RELATIVISTIC VIRIAL THEOREM FOR THE DIRAC–COULOMB PROBLEM

Statement

A particle of mass m > 0 in d = 2 or 3 dimensions has the Dirac Hamiltonian

H = T + βmc² + V,  T = c α·p,  p = −iħ∇.  (1)

The position vector is x, its length is r, and k = (d − 1)/2. The potential energy V(x) is real and multiplies the unit matrix. The eigenvalue E includes the rest energy. Every normalised bound state that meets the premises listed below obeys the virial theorem

⟨c α·p⟩ = ⟨x·∇V⟩.  (2)

Now let V be the attractive point Coulomb potential

V = −għc/r,  g > 0.  (3)

For an electron and a fixed nucleus of charge Ze in vacuum, g = Zα_f, where α_f = e²/(4πε₀ħc) is the fine-structure constant. The kinetic and potential terms then cancel:

⟨T⟩ + ⟨V⟩ = 0,  E = mc²⟨β⟩.  (4)

The weight w of the small component, defined as the part of the state with β = −1, and the mean potential energy follow from the eigenvalue:

w = (1 − E/mc²)/2,  (5)

⟨V⟩ = g dE/dg = Z dE/dZ.  (6)

For 0 < g < k there is a nodeless bound state with an isotropic density, for which

E/mc² = ⟨β⟩ = √(1 − g²/k²),
⟨V⟩ = −⟨T⟩ = −mc² (g/k)²/√(1 − g²/k²).  (7)

In three dimensions this is the 1s state, with ⟨β⟩ = √(1 − (Zα_f)²) for Zα_f < 1. In two dimensions ⟨β⟩ = √(1 − 4g²) for g < 1/2.

Premises

P1. The matrices α₁, …, α_d and β are constant and Hermitian. They anticommute with one another, and each has the unit matrix as its square.

P2. V is smooth for r > 0. Both |V| and |x·∇V| are bounded by a constant plus a constant times 1/r.

P3. The spinor ψ is smooth and solves Hψ = Eψ for r > 0. As r → 0, both |ψ| and r|∇ψ| are bounded by a constant times r^(η−k) for some η > 0. Both decay exponentially as r → ∞.

P4. For (6), E and ψ are differentiable in g at fixed m and c, with Z treated as a continuous variable proportional to g. The derivative ∂ψ/∂g is smooth for r > 0, decays exponentially at infinity, and is bounded by a constant times r^(η−k)|ln r| near the origin.

Mean values are ⟨O⟩ = ∫ψ†Oψ dτ, where dτ is the volume element and ∫ψ†ψ dτ = 1. Since dτ contains the factor r^(2k) dr, the radial integrands of ⟨T⟩, ⟨V⟩ and ⟨x·∇V⟩ are bounded near the origin by a constant times r^(2η−1). These mean values therefore exist.

Proof

Step 1. A vanishing integral

Let χ be a spinor that is smooth for r > 0. Because the matrices α are Hermitian, the product rule gives

ψ†Tχ − (Tψ)†χ = −iħc ∇·(ψ†αχ).

At each point βmc² + V − E is a Hermitian matrix, so adding it to T in both terms on the left leaves their difference unchanged. The second term then contains (H − E)ψ, which is zero. Hence

ψ†(H − E)χ = −iħc ∇·(ψ†αχ).  (8)

Integrate (8) over the region between two spheres (circles for d = 2) centred on the origin. By the divergence theorem the right side becomes a difference of two fluxes, each bounded by a constant times the largest value of r^(2k)|ψ||χ| on its sphere.

Suppose that χ obeys the bounds stated in P4 for ∂ψ/∂g. The outer flux then vanishes exponentially as its radius grows. The inner flux is bounded by a constant times r^(2η)|ln r| and vanishes as its radius shrinks. Thus

∫ψ†(H − E)χ dτ = 0.  (9)

Step 2. Dilation

The transformation ψ(x) → λ^(d/2) ψ(λx) preserves the norm. Its derivative at λ = 1 is Dψ, with

D = x·∇ + d/2.

For any smooth spinor φ the product rule gives

∂ⱼ(Dφ) = D(∂ⱼφ) + ∂ⱼφ,
D(Vφ) = V Dφ + (x·∇V)φ.

The first identity means TD − DT = T, and the second means VD − DV = −x·∇V. The constant matrix βmc² commutes with D. Adding the three contributions and using Hψ = Eψ gives

(H − E)Dψ = (HD − DH)ψ = (T − x·∇V)ψ.  (10)

By P3, χ = Dψ obeys the bounds required in Step 1. Inserting (10) in (9) gives ⟨T⟩ − ⟨x·∇V⟩ = 0, which is (2).

Step 3. The Coulomb field

The potential (3) meets P2, and

x·∇V = r dV/dr = għc/r = −V.

Equation (2) becomes ⟨T⟩ = −⟨V⟩. The mean value of (1) is E = ⟨T⟩ + mc²⟨β⟩ + ⟨V⟩, in which the first and last terms now cancel. This proves (4).

Step 4. The component weights

Since β is Hermitian and β² = 1, the matrices (1 + β)/2 and (1 − β)/2 are orthogonal projectors whose sum is 1. They split ψ into its large and small components, with weights 1 − w and w. Therefore w = (1 − ⟨β⟩)/2, and (4) turns this into (5). The binding energy B = mc² − E is consequently

B = 2mc²w.  (11)

T anticommutes with β and so maps each component into the other subspace. If either component were zero everywhere, ⟨T⟩ would vanish. But ⟨T⟩ = għc⟨1/r⟩ is positive. Hence 0 < w < 1, and every Coulomb state that meets P3 has −mc² < E < mc².

Step 5. The potential energy

Differentiate (H − E)ψ = 0 with respect to g. As ∂H/∂g = V/g,

(H − E) ∂ψ/∂g = (dE/dg − V/g)ψ.

By P4, equation (9) applies with χ = ∂ψ/∂g. It gives dE/dg = ⟨V⟩/g, the Hellmann–Feynman theorem for the parameter g. Since g is proportional to Z, g d/dg equals Z d/dZ, and (6) follows.

Step 6. The nodeless state

Choose a constant unit spinor u with βu = u, and put n = x/r and A = α·n. By P1, A is Hermitian, A² = 1 and Aβ = −βA. Thus Au is a unit spinor with β = −1 and is orthogonal to u. Try

ψ = f(r)(u + ibAu),

with a real function f and a real constant b. From ∂ᵢnⱼ = (δᵢⱼ − nᵢnⱼ)/r and P1 one obtains (α·∇)A = (d − 1)/r = 2k/r. Also α·∇f = f′A, where the prime denotes d/dr. It follows that

Tψ = ħc [b(f′ + 2kf/r)u − if′Au].  (12)

With βψ = f(u − ibAu), the coefficients of u and Au in Hψ = Eψ give

ħc b(f′ + 2kf/r) = (E − mc² + għc/r)f,
−ħc f′ = b(E + mc² + għc/r)f.

Set f = N r^s exp(−r/a), with a normalisation constant N, so that f′/f = s/r − 1/a. Both equations hold for all r if their terms in 1/r and their constant terms agree separately:

b(s + 2k) = g,  s = −bg,  (13)

ħc b/a = mc² − E,  ħc/a = b(mc² + E).  (14)

Eliminating s from (13) gives

g(1 + b²) = 2kb.  (15)

For 0 < g < k define γ = √(k² − g²). The roots of (15) are b = (k ± γ)/g. The upper sign gives s = −γ − k, which violates P3. The lower sign gives

b = (k − γ)/g,  s = γ − k,  b² = (k − γ)/(k + γ),

where the last form uses g² = (k − γ)(k + γ). Dividing the first equation of (14) by the second gives b² = (mc² − E)/(mc² + E). Solving for E, and then for a, yields

E = mc²γ/k,  a = kħ/(gmc).  (16)

The length a is positive, so the state meets P3 with η = γ. Differentiation with respect to g multiplies its terms by constants, by ln r or by r, so it meets P4 too. Equations (4) and (6), with dγ/dg = −g/γ, now give

⟨β⟩ = γ/k,  ⟨V⟩ = −⟨T⟩ = −mc²g²/(kγ).  (17)

Together with (16), this proves (7).

Step 7. Direct evaluation of the mean values

The orthogonality of u and Au gives ψ†ψ = (1 + b²)f² and ψ†βψ = (1 − b²)f². Their ratio is (1 − b²)/(1 + b²) = γ/k, in agreement with (17). In ψ†Tψ, formed from (12), the terms in f′ cancel, leaving

ψ†Tψ = 2kbħc f²/r,  ψ†Vψ = −g(1 + b²)ħc f²/r.  (18)

By (15), the kinetic and potential densities of this state cancel at every point.

The radial probability density is proportional to r^(2γ) exp(−2r/a). The integral of r^ν exp(−2r/a) from 0 to ∞ is Γ(ν + 1)(a/2)^(ν+1) for ν > −1. Taking ν = 2γ − 1 and ν = 2γ gives ⟨1/r⟩ = 1/(γa). Thus ⟨V⟩ = −għc/(γa) = −mc²g²/(kγ), again as in (17).

Limits of the nodeless state

Equations (16) and (17) give B = mc²(k − γ)/k and

−⟨V⟩/B = 1 + k/γ.  (19)

The kinetic energy measured from the rest energy is K = ⟨T + (β − 1)mc²⟩ = −⟨V⟩ − B = Bk/γ. As g → 0, γ tends to k and −⟨V⟩/K tends to 2, which is the nonrelativistic virial relation for a Coulomb field. As g → k from below, γ tends to zero, so E → 0, w → 1/2 and ⟨V⟩ → −∞.

Numerical illustration: a charged impurity in gapped graphene on BN

Model one valley of the sheet by (1) with d = 2 and the Pauli matrices α₁ = σ₁, α₂ = σ₂, β = σ₃. A band velocity v replaces c, and the half gap Δ replaces mc². The two spinor components are the amplitudes on the sublattices with on-site energies +Δ and −Δ, and E is measured from the middle of the gap. The other valley is modelled by α₁ = −σ₁, which also meets P1 and gives the same values.

A point charge Ze with Z = 1 lies in the sheet, and all screening is represented by a constant relative permittivity ε. The assumed parameters are v = 1.0 × 10⁶ m/s, Δ = 20 meV and ε = 6; the results are those of this model. The coupling is

g = Ze²/(4πε₀εħv) = 0.365.

It lies below k = 1/2, so (7) applies, with γ = 0.342. Equations (5), (16) and (17) give:

Energy: E = 13.7 meV
Binding energy: B = Δ − E = 6.31 meV
Decay length: a = ħv/(2gΔ) = 45.1 nm
Sublattice polarisation: ⟨σ₃⟩ = E/Δ = 0.684
Weight on the sublattice at −Δ: w = 0.158
Potential energy: ⟨V⟩ = −15.5 meV

Numerical integration of ψ†Tψ, formed from (12), gives ⟨T⟩ = 15.5 meV, which cancels ⟨V⟩ as (4) requires. A central difference of E, with Z changed by the relative amount ±0.001, gives Z dE/dZ = −15.5 meV, in agreement with (6). By (19), the magnitude of the potential energy is 2.46 times the binding energy, above the weak-coupling limit of 2.

The magnitude of the potential energy, −⟨V⟩, is compared with 2B, and the kinetic energy K with B, as functions of the coupling g for the nodeless state with k = 1/2 and Δ = 20 meV. Each pair merges at weak coupling, as the nonrelativistic virial relation requires, but has clearly separated at the impurity's value g = 0.365. As g approaches 1/2, −⟨V⟩ and K grow without bound, while B tends only to Δ.

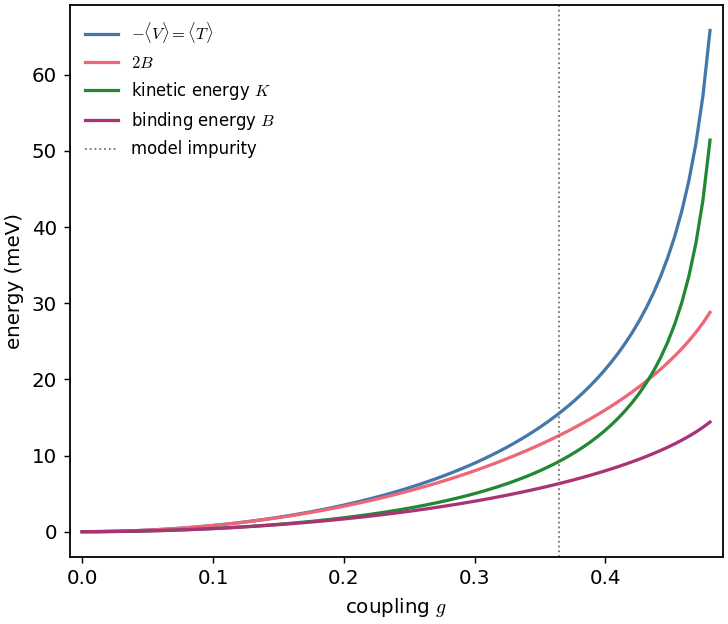

